\section*{Collection loss in the image-force well of an oxide}

The collected fraction $P$ is the probability that an electron which enters a gate oxide with enough energy to cross its barrier arrives at the storage layer. The emitter, which is the channel of a memory cell, fills $x<0$. The oxide fills $0<x<d$, and a floating gate at $x=d$ is the storage layer. Units are SI, and the electron has charge $-q$ with $q>0$. The applied field in the oxide is uniform, has magnitude $F$ and is attractive: it pushes the electron toward the floating gate with force $qF$. The model has five premises.

\begin{enumerate}
\item For the image force, the emitter is an ideally conducting plane that responds instantly, and the oxide is an uncharged half-space of permittivity $\varepsilon_{\mathrm{ox}}=\kappa\varepsilon_0$. Here $\kappa$ describes the screening of a moving electron and is a parameter separate from the static dielectric constant. The resulting potential is used for all $x>0$.
\item The electron moves classically, with a constant isotropic mass $m$. It is absorbed on reaching the floating gate or on returning to the emitter.
\item A collision occurs in a path element $ds$ with probability $ds/L_{\mathrm{ox}}$. The mean free path $L_{\mathrm{ox}}$ is independent of energy, position and earlier collisions.
\item Each collision brings the electron to rest, after which the local force accelerates it again.
\item The electron enters along the normal to the interface.
\end{enumerate}

\subsection*{Problem 1. The potential energy}

Find the potential energy $U(x)$ of an electron in the oxide. Measure energies from the conduction-band edge of the channel at the interface, and let $\Phi_0$ be the barrier height without field or image force.

\paragraph{Solution.}
The conducting plane is an equipotential. An electron at $x$ and an image charge $+q$ at $-x$ satisfy this condition, so the pair reproduces the field in the oxide. The two charges are a distance $2x$ apart, and the force on the electron along $+x$ is
\begin{equation}
f_{\mathrm{im}}(x)=-\frac{q^2}{4\pi\varepsilon_{\mathrm{ox}}(2x)^2}
=-\frac{q^2}{16\pi\varepsilon_{\mathrm{ox}}x^2}.
\end{equation}

\begin{quote}
\emph{Stop and predict.} Two real charges at this separation have the energy $-q^2/(8\pi\varepsilon_{\mathrm{ox}}x)$. Is the image energy the same?
\end{quote}

It is half as large. With its zero at infinity, the image energy is
\begin{equation}
U_{\mathrm{im}}(x)=-\int_\infty^x f_{\mathrm{im}}(x')\,dx'
=-\frac{q^2}{16\pi\varepsilon_{\mathrm{ox}}x}.
\end{equation}
The factor of one half arises because the electron moves through $dx$ while the separation changes by $2\,dx$. The applied field adds $-qFx$, so that
\begin{equation}\label{eq:U}
U(x)=\Phi_0-qFx-\frac{q^2}{16\pi\varepsilon_{\mathrm{ox}}x}.
\end{equation}

\subsection*{Problem 2. The top of the barrier}

Find the position $x_0$ and the height $U_{\max}$ of the maximum of $U$. Then find the kinetic energy $K(x)$ of an electron that has not yet collided and whose energy is $U_{\max}+W$, with $W>0$.

\paragraph{Solution.}
The total force is
\begin{equation}\label{eq:force}
-\frac{dU}{dx}=qF-\frac{q^2}{16\pi\varepsilon_{\mathrm{ox}}x^2}.
\end{equation}

\begin{quote}
\emph{Stop and predict.} If $F$ is multiplied by four, which way does the point of zero force move, and by what factor?
\end{quote}

The image force must also become four times as strong, so the distance from the emitter halves. Setting \eqref{eq:force} to zero gives
\begin{equation}\label{eq:x0}
x_0=\sqrt{\frac{q}{16\pi\varepsilon_{\mathrm{ox}}F}}.
\end{equation}
The second derivative $-q^2/(8\pi\varepsilon_{\mathrm{ox}}x^3)$ is negative for all $x>0$, so this point is the single maximum. From here on we require $x_0<d$, which places the maximum inside the oxide.

By \eqref{eq:x0}, the image term in \eqref{eq:U} equals $-qFx_0^2/x$. At $x=x_0$ the field term and the image term each contribute $-qFx_0$, and therefore
\begin{equation}\label{eq:lower}
U_{\max}=\Phi_0-\Delta\Phi,\qquad
\Delta\Phi=2qFx_0=\sqrt{\frac{q^3F}{4\pi\varepsilon_{\mathrm{ox}}}}.
\end{equation}
The depth below the top is $qF(x+x_0^2/x-2x_0)$, which contains a perfect square:
\begin{equation}\label{eq:depth}
U_{\max}-U(x)=qF\,\frac{(x-x_0)^2}{x}.
\end{equation}
Energy is conserved between collisions, so
\begin{equation}\label{eq:K}
K(x)=W+qF\,\frac{(x-x_0)^2}{x}\ge W.
\end{equation}
An electron that does not collide therefore crosses the maximum. The region $0<x<x_0$, where the force points back toward the emitter, is the image-force well.

\subsection*{Problem 3. The fate of a scattered electron}

An electron with $W>0$ has its first collision at $x_c$. Decide at which electrode it ends.

\paragraph{Solution.}
By premise 4 its total energy just after the collision is $U(x_c)$. By \eqref{eq:depth} this lies below $U_{\max}$ for every $x_c\ne x_0$.

\begin{quote}
\emph{Stop and predict.} The electron now has too little energy to cross the barrier, wherever it collided. Is it lost in every case?
\end{quote}

It is not, because the barrier blocks passage in both directions. Later collisions cannot raise the energy, so the electron stays on the side of $x_0$ where it was stopped. With \eqref{eq:x0}, the force \eqref{eq:force} reads
\begin{equation}
-\frac{dU}{dx}=qF\left(1-\frac{x_0^2}{x^2}\right).
\end{equation}
For $x_c<x_0$ the force is negative. The electron starts toward the emitter after this and every later collision, and is lost. For $x_c>x_0$ the force is positive, and the electron is carried to the floating gate however often it collides. The single point $x_c=x_0$ has probability zero.

An electron with $W>0$ is thus collected if it passes $x_0$ before its first collision, and is returned otherwise.

\subsection*{Problem 4. The collected fraction}

Find the probability $S(s)$ that an electron travels a path of length $s$ without colliding, and use it to obtain $P$.

\paragraph{Solution.}
To survive to $s+ds$, the electron must survive to $s$ and then avoid a collision in $ds$. By premise 3 the two probabilities multiply, so $S(s+ds)=S(s)(1-ds/L_{\mathrm{ox}})$. With $S(0)=1$,
\begin{equation}\label{eq:S}
\frac{dS}{ds}=-\frac{S}{L_{\mathrm{ox}}},\qquad
S(s)=e^{-s/L_{\mathrm{ox}}}.
\end{equation}
The first collision has the probability density $-dS/ds=e^{-s/L_{\mathrm{ox}}}/L_{\mathrm{ox}}$, whose mean is $L_{\mathrm{ox}}$.

\begin{quote}
\emph{Stop and predict.} Which length belongs in the exponent of $P$, the oxide thickness $d$ or the distance $x_0$? Does a faster electron do better?
\end{quote}

By premise 5 the path before the first collision is a straight line along $x$, so $s=x$. By Problem 3 the lost electrons are those whose first collision falls in the well. Their share is
\begin{equation}
1-P=\int_0^{x_0}\frac{e^{-x/L_{\mathrm{ox}}}}{L_{\mathrm{ox}}}\,dx
=1-e^{-x_0/L_{\mathrm{ox}}}.
\end{equation}
Under premises 1 to 5, and for $W>0$ and $x_0<d$, the collected fraction is
\begin{equation}\label{eq:P}
\boxed{P=\exp\left(-\frac{x_0}{L_{\mathrm{ox}}}\right),\qquad
x_0=\sqrt{\frac{q}{16\pi\varepsilon_{\mathrm{ox}}F}}.}
\end{equation}
At a given field the thickness drops out, since collisions beyond $x_0$ lose no electrons. The speed drops out too, since premise 3 counts collisions per unit path with one mean free path for all energies. The barrier height $\Phi_0$ decides which electrons have $W>0$, but it does not affect the fraction of those electrons that is collected.

\subsection*{Problem 5. Dependence on the field}

Write $P$ in terms of one characteristic field. Find its sensitivity to $F$, $\kappa$ and $L_{\mathrm{ox}}$, and the field needed for a target fraction $P_*$ between 0 and 1.

\paragraph{Solution.}
Let $a=x_0/L_{\mathrm{ox}}$ be the width of the well in mean free paths, and let $F_L$ be the field at which $a=1$. Equation \eqref{eq:x0} gives
\begin{equation}\label{eq:FL}
F_L=\frac{q}{16\pi\varepsilon_{\mathrm{ox}}L_{\mathrm{ox}}^2},\qquad
a=\sqrt{\frac{F_L}{F}},\qquad P=e^{-a}.
\end{equation}
The fraction rises with the field, equals $1/e$ at $F=F_L$, and tends to 1 as $F/F_L$ grows without bound.

\begin{quote}
\emph{Stop and predict.} Which raises $P$ more, doubling the field or doubling the mean free path?
\end{quote}

Doubling the mean free path does, because it divides $a$ by 2, whereas doubling the field divides $a$ by $\sqrt2$. Since $\ln P=-a$ and $a$ is proportional to $F^{-1/2}\kappa^{-1/2}L_{\mathrm{ox}}^{-1}$,
\begin{equation}\label{eq:sens}
\frac{\partial\ln P}{\partial\ln F}
=\frac{\partial\ln P}{\partial\ln\kappa}=\frac a2,\qquad
\frac{\partial\ln P}{\partial\ln L_{\mathrm{ox}}}=a.
\end{equation}
Quadrupling the field or doubling the mean free path turns $P$ into $\sqrt P$. Solving \eqref{eq:FL} for the field at which $P=P_*$ gives
\begin{equation}\label{eq:target}
F_*=\frac{F_L}{(\ln P_*)^2}.
\end{equation}

\subsection*{Problem 6. Oblique entry and gentle collisions}

(a) Replace premise 5: the electron also has a kinetic energy $E_\parallel$ parallel to the interface, and $W>0$ is the excess over $U_{\max}$ of the energy of its normal motion. Find the collected fraction.

(b) Restore premise 5 and replace premise 4: a collision leaves the direction unchanged and removes a fixed kinetic energy $\delta$, or all of it if less is available. Find the collected fraction for $n\delta<W<(n+1)\delta$, where $n$ is a non-negative integer.

\paragraph{Solution.}
(a) The potential exerts no force along the interface, so $E_\parallel$ is constant in flight, while the normal kinetic energy follows \eqref{eq:K}. The velocity components are $v_x=\sqrt{2K/m}$ and $v_\parallel=\sqrt{2E_\parallel/m}$, and the path element is $ds=\sqrt{1+v_\parallel^2/v_x^2}\,dx$. The path to the maximum has length
\begin{equation}\label{eq:s0}
s_0=\int_0^{x_0}\sqrt{1+\frac{E_\parallel}{K(x)}}\;dx.
\end{equation}

\begin{quote}
\emph{Stop and predict.} At fixed $W$, lateral motion gives the electron more total energy. Does it improve collection?
\end{quote}

It does not. A collision still stops the electron, so Problem 3 stands, and \eqref{eq:S} gives $P_{\mathrm{obl}}=e^{-s_0/L_{\mathrm{ox}}}$. Since $K\ge W$, the integrand in \eqref{eq:s0} lies between 1 and $\sqrt{1+E_\parallel/W}$. Hence
\begin{equation}\label{eq:bounds}
\exp\left(-a\sqrt{1+E_\parallel/W}\right)\le P_{\mathrm{obl}}\le e^{-a}.
\end{equation}
With stopping collisions, \eqref{eq:P} is an upper bound for every direction of entry, and therefore for any mixture of directions.

(b) After $k\le n$ collisions the kinetic energy is at least $W-k\delta>0$, so the electron keeps moving forward. Collision number $n+1$ takes its total energy below $U_{\max}$, and the electron returns if this happens in the well. Beyond $x_0$ both its velocity and the force point toward the floating gate. Collection therefore requires at most $n$ collisions before $x_0$.

\begin{quote}
\emph{Stop and predict.} For which $n$ does \eqref{eq:P} survive unchanged?
\end{quote}

Let $p_k(x)$ be the probability of $k$ collisions on the way to $x$, so that $p_0=S$. For $k\ge1$ the last collision occurs at some $x'$ and is followed by a free flight:
\begin{equation}
p_k(x)=\int_0^x p_{k-1}(x')\,e^{-(x-x')/L_{\mathrm{ox}}}\frac{dx'}{L_{\mathrm{ox}}}
=\frac{(x/L_{\mathrm{ox}})^k}{k!}\,e^{-x/L_{\mathrm{ox}}}.
\end{equation}
The second equality follows by induction, because the exponentials combine to $e^{-x/L_{\mathrm{ox}}}$ and leave a power of $x'$ to integrate. Summing at $x=x_0$ gives
\begin{equation}\label{eq:Pn}
P_n=e^{-a}\sum_{k=0}^{n}\frac{a^k}{k!}.
\end{equation}
For $n=0$ this is \eqref{eq:P}, so a collision need not stop the electron for that result to hold. For $n\ge1$ the added terms are positive and $P_n>e^{-a}$.

\subsection*{Problem 7. Collection during a pulse}

A constant electron current of magnitude $I$ enters the oxide for a time $t_p$, under premises 1 to 5. Every electron has an energy above $\Phi_0$, so that $W>0$ at every attractive field. The floating gate has total capacitance $C$ and keeps the charge it collects. The terminal voltages and the channel potential at the injection point are fixed, and the field is taken as constant during each transit. Starting from the field $F_i$, find the magnitude $Q$ of the stored charge and the mean collected fraction.

\paragraph{Solution.}
The stored electrons lower the potential of the floating gate by $Q/C$, so
\begin{equation}\label{eq:charge}
F=F_i-\frac{Q}{Cd},\qquad \frac{dQ}{dt}=I\,P(F).
\end{equation}

\begin{quote}
\emph{Stop and predict.} Does $Q$ grow in proportion to time, faster, or more slowly?
\end{quote}

It grows more slowly: the stored charge weakens the field, the well widens, and $P$ falls. Eliminating $Q$ gives $dF/dt=-Ie^{-a}/(Cd)$. From $F=F_L/a^2$ we have $dF=-2F_L\,da/a^3$, and the variables separate:
\begin{equation}
dt=\tau\,\frac{2e^a}{a^3}\,da,\qquad \tau=\frac{CdF_L}{I}.
\end{equation}
Let $\mathrm{Ei}$ be the exponential integral, whose derivative is $e^a/a$, and define
\begin{equation}
G(a)=\mathrm{Ei}(a)-\frac{(1+a)\,e^a}{a^2}.
\end{equation}
The derivative of $(1+a)e^a/a^2$ is $e^a(1/a-2/a^3)$, so $G'(a)=2e^a/a^3$. With $a_i=\sqrt{F_L/F_i}$, the value $a_f$ at the end of the pulse obeys
\begin{equation}\label{eq:pulse}
G(a_f)-G(a_i)=\frac{t_p}{\tau}.
\end{equation}
Since $G$ increases without bound, there is one root, and it applies provided $a_fL_{\mathrm{ox}}<d$. The final field, the stored charge and the mean collected fraction are
\begin{equation}\label{eq:mean}
F_f=\frac{F_L}{a_f^2},\qquad Q=Cd\,(F_i-F_f),\qquad \bar P=\frac{Q}{It_p}.
\end{equation}
By \eqref{eq:charge}, $\bar P$ is the time average of a falling function, so $e^{-a_f}<\bar P<e^{-a_i}$.

\subsection*{Problem 8. Silicon dioxide in a NOR programming pulse}

Model the SiO$_2$ layer of a NOR cell with the assumed parameters $\kappa=2$, $L_{\mathrm{ox}}=3$~nm, $\Phi_0=3$~eV and $d=10$~nm. At the start of the pulse the attractive field at the injection point is $F_i=1$~MV/cm. All the results below belong to this model.

(a) Find $x_0$, the barrier height and $P$ at this field, and the field that gives $P_*=0.75$.

(b) Evaluate the two cases of Problem 6 at $F_i$ for the assumed energies $W=0.1$~eV, $E_\parallel=0.1$~eV and $\delta=0.06$~eV.

(c) For the source of Problem 7, find the stored charge with the assumed values $I=0.5$~nA, $t_p=1000$~ns and $C=1$~fF.

\paragraph{Solution.}
(a) Equations \eqref{eq:x0} and \eqref{eq:lower} give
\begin{equation}
x_0=1.34\ \mathrm{nm},\qquad
\Delta\Phi=0.268\ \mathrm{eV},\qquad
U_{\max}=2.73\ \mathrm{eV}.
\end{equation}
The condition $x_0<d$ is met.

\begin{quote}
\emph{Stop and predict.} The well is narrower than half a mean free path, but the oxide is more than three mean free paths thick. Are most electrons collected or lost?
\end{quote}

Most are collected, because the width of the well sets the exponent. With $F_L=0.200$~MV/cm, equation \eqref{eq:FL} gives
\begin{equation}
a_i=0.447,\qquad P=e^{-a_i}=0.639.
\end{equation}
The well returns 36.1\% of the electrons that had enough energy to cross. The probability of crossing the whole oxide without a collision is $S(d)=0.0357$, so most of the collected electrons do collide, but beyond the maximum.

The same formulas at a quarter of the field and at four times the field give the following values.
\begin{center}
\begin{tabular}{cccc}
\hline
$F$ (MV/cm) & $x_0$ (nm) & $\Delta\Phi$ (eV) & $P$\\
\hline
0.25 & 2.68 & 0.134 & 0.409\\
1 & 1.34 & 0.268 & 0.639\\
4.0 & 0.671 & 0.537 & 0.800\\
\hline
\end{tabular}
\end{center}
By Problem 5, the first and last values of $P$ also apply at $F_i$ if the assumed mean free path is halved or doubled, respectively. At $F_i$ the logarithmic sensitivity \eqref{eq:sens} to the field is 0.224. The target fraction requires $F_*=2.42$~MV/cm, by \eqref{eq:target}.

(b) Numerical integration of \eqref{eq:s0} gives $s_0=1.67$~nm and $P_{\mathrm{obl}}=0.573$, between the bounds 0.531 and 0.639 of \eqref{eq:bounds}. For gentle collisions, $\delta<W<2\delta$ means $n=1$, and \eqref{eq:Pn} gives $P_1=(1+a_i)e^{-a_i}=0.925$. Surviving one collision thus cuts the loss from 36.1\% to 7.46\%.

The two changes of premise in Problem 6 shift the collected fraction in opposite directions, as the plot of $P$, $P_{\mathrm{obl}}$ and $P_1$ against the field shows for fixed $\kappa=2$, $L_{\mathrm{ox}}=3$~nm, $W=0.1$~eV, $E_\parallel=0.1$~eV and $\delta=0.06$~eV. All three rise as the field narrows the well, with oblique entry below $P$ and gentle collisions above it throughout. The curve $P$ passes through $1/e$ at $F_L$ and reaches the target $P_*=0.75$ at 2.42~MV/cm, whereas $P_1$ already exceeds the target at $F_i=1$~MV/cm.

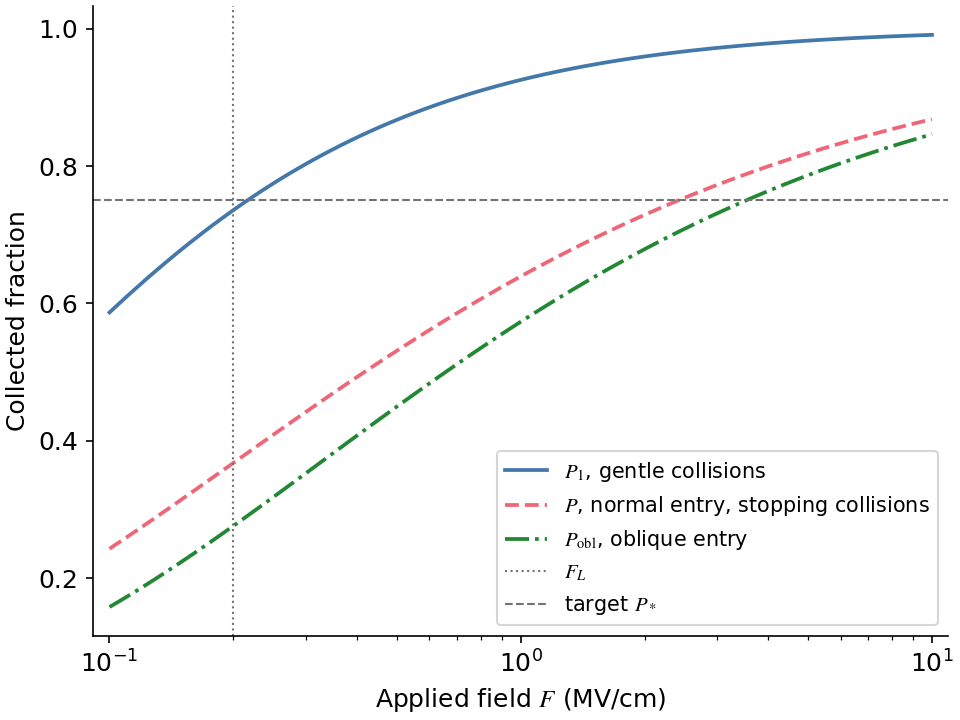

(c) The charge that enters the oxide during the pulse is $It_p=0.500$~fC.

\begin{quote}
\emph{Stop and predict.} Multiplying this by the initial collected fraction gives 0.320~fC. Is the stored charge larger or smaller?
\end{quote}

It is smaller, because the well widens as the gate charges. The time scale is $\tau=400$~ns, and the root of \eqref{eq:pulse} is $a_f=0.537$. The maximum moves out to 1.61~nm, which is still inside the oxide. Equation \eqref{eq:mean} gives
\begin{equation}
F_f=0.693\ \mathrm{MV/cm},\qquad
Q=0.307\ \mathrm{fC},\qquad
\bar P=0.614.
\end{equation}
In this model cell the collected fraction falls from 0.639 at 1~MV/cm to 0.584 at the end of the pulse, and the image-force well returns 38.6\% of the injected electrons to the channel.